Site impurity in a chain: a wrong solution and its repair

The attempt below is wrong: it forgets that states orthogonal to the impurity orbital are unshifted.

Model

Close a tight-binding chain into a ring of N sites (N even, at least 4), with orthonormal orbitals, one per site, zero on-site energy and nearest-neighbour hopping −t, t > 0. This Hamiltonian H₀ has levels ε(k) = −2t cos k, with k = 2πm/N and m = 0, …, N − 1. An impurity on the orbital f at site n = 0 gives H = H₀ + V, with V = U|f⟩⟨f| and U < 0. Define G₀ = (E − H₀)⁻¹ and

F(E) = ⟨f|G₀|f⟩ = (1/N) Σₖ 1/(E − ε(k)).

Assume a model with N = 6, t = 1 eV and U = −1.5 eV. The unperturbed levels are singlets at ±2t and doublets at ±t, so

F(E) = E(E² − 3t²)/[(E² − t²)(E² − 4t²)].

The wrong attempt

Step 1. Rewrite the Schrödinger equation as |ψ⟩ = U G₀|f⟩⟨f|ψ⟩.

Step 2. Project onto ⟨f| and cancel ⟨f|ψ⟩: "every level satisfies UF(E) = 1".

Step 3. The roots E₁ to E₄ are -2.526, -1.431, 0.594 and 1.863 eV. To place six states on four roots, move each doublet as a whole. The wrong spectrum is E₁, E₂, E₂, E₃, E₃, E₄.

The symptom

The levels must sum to Tr H = U = −1.5 eV. These sum to -2.337 eV.

The faulty line

Step 2 divides by ⟨f|ψ⟩, which can vanish. Each doublet contains a standing wave sin(kn) with a node on the impurity. V annihilates it, so it stays at ε(k) for any U. At that energy G₀ does not exist, and Step 1 cannot be used either.

The mended derivation

For G = (E − H)⁻¹, project Dyson's equation G = G₀ + G₀VG onto ⟨f|. This gives ⟨f|G = ⟨f|G₀/(1 − UF), hence

G = G₀ + U G₀|f⟩⟨f|G₀/(1 − UF).

Because G₀V has rank one, det(1 − G₀V) = 1 − UF, and

det(E − H) = det(E − H₀) [1 − UF(E)].

At each doublet a double zero of det(E − H₀) meets a simple pole of F. One zero survives: the unshifted state.

The shifted levels obey the Koster-Slater condition UF(E) = 1. F has N/2 + 1 poles with positive residues. It falls from 0 to −∞ below the lowest pole and from +∞ to −∞ between neighbouring poles. There are therefore N/2 + 1 roots, interlacing the distinct unperturbed levels. The N/2 − 1 sine states complete the count of N.

The correct six-site spectrum is E₁, E₂, −t, E₃, t, E₄, which sums to U.

Which levels does the impurity move? The plot follows the six levels of the N = 6 ring against U at fixed t = 1 eV: as U grows more negative, each doublet splits into a falling root, E₂ or E₃, and a sine state that stays on its horizontal line at −t or +t, the two levels that the attempt loses. Only E₁ falls without bound, while the other three roots stay trapped between neighbouring unperturbed levels.

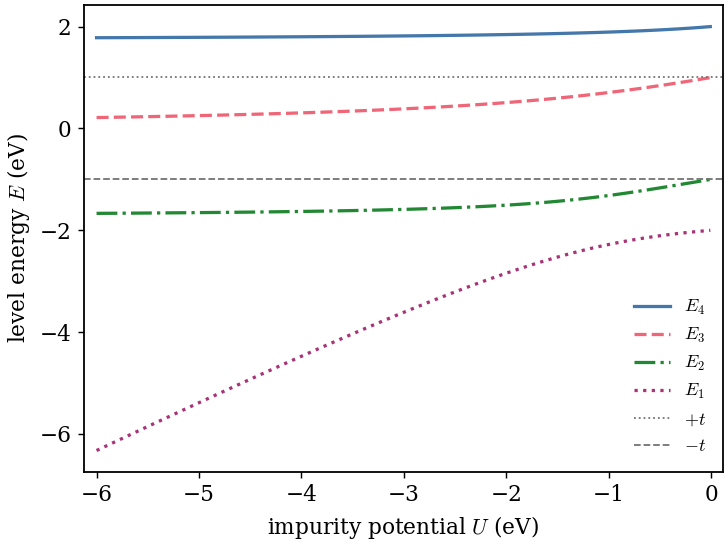

Size of the error

The attempt puts the third level 0.431 eV too low and the fifth 0.406 eV too low. With six non-interacting electrons, two per level, the gap between filled and empty levels is E₃ + t = 1.594 eV. The attempt gives E₃ − E₂ = 2.025 eV: it widens the unperturbed gap of 2t, whereas the model impurity narrows it.

For N → ∞ and E < −2t, the sum for F becomes an integral over k, giving F = −1/√(E² − 4t²). The lowest root becomes the bound level

E₁ = −√(U² + 4t²) = -2.500 eV,

which the slip leaves intact. The trace error, however, persists. The shifts of all roots add up to U, and the attempt counts each twice except the lowest and the highest. The lowest shift is E₁ + 2t; interlacing squeezes the highest to zero. The wrong level sum thus differs from Tr H by

U + √(U² + 4t²) − 2t = -1.000 eV.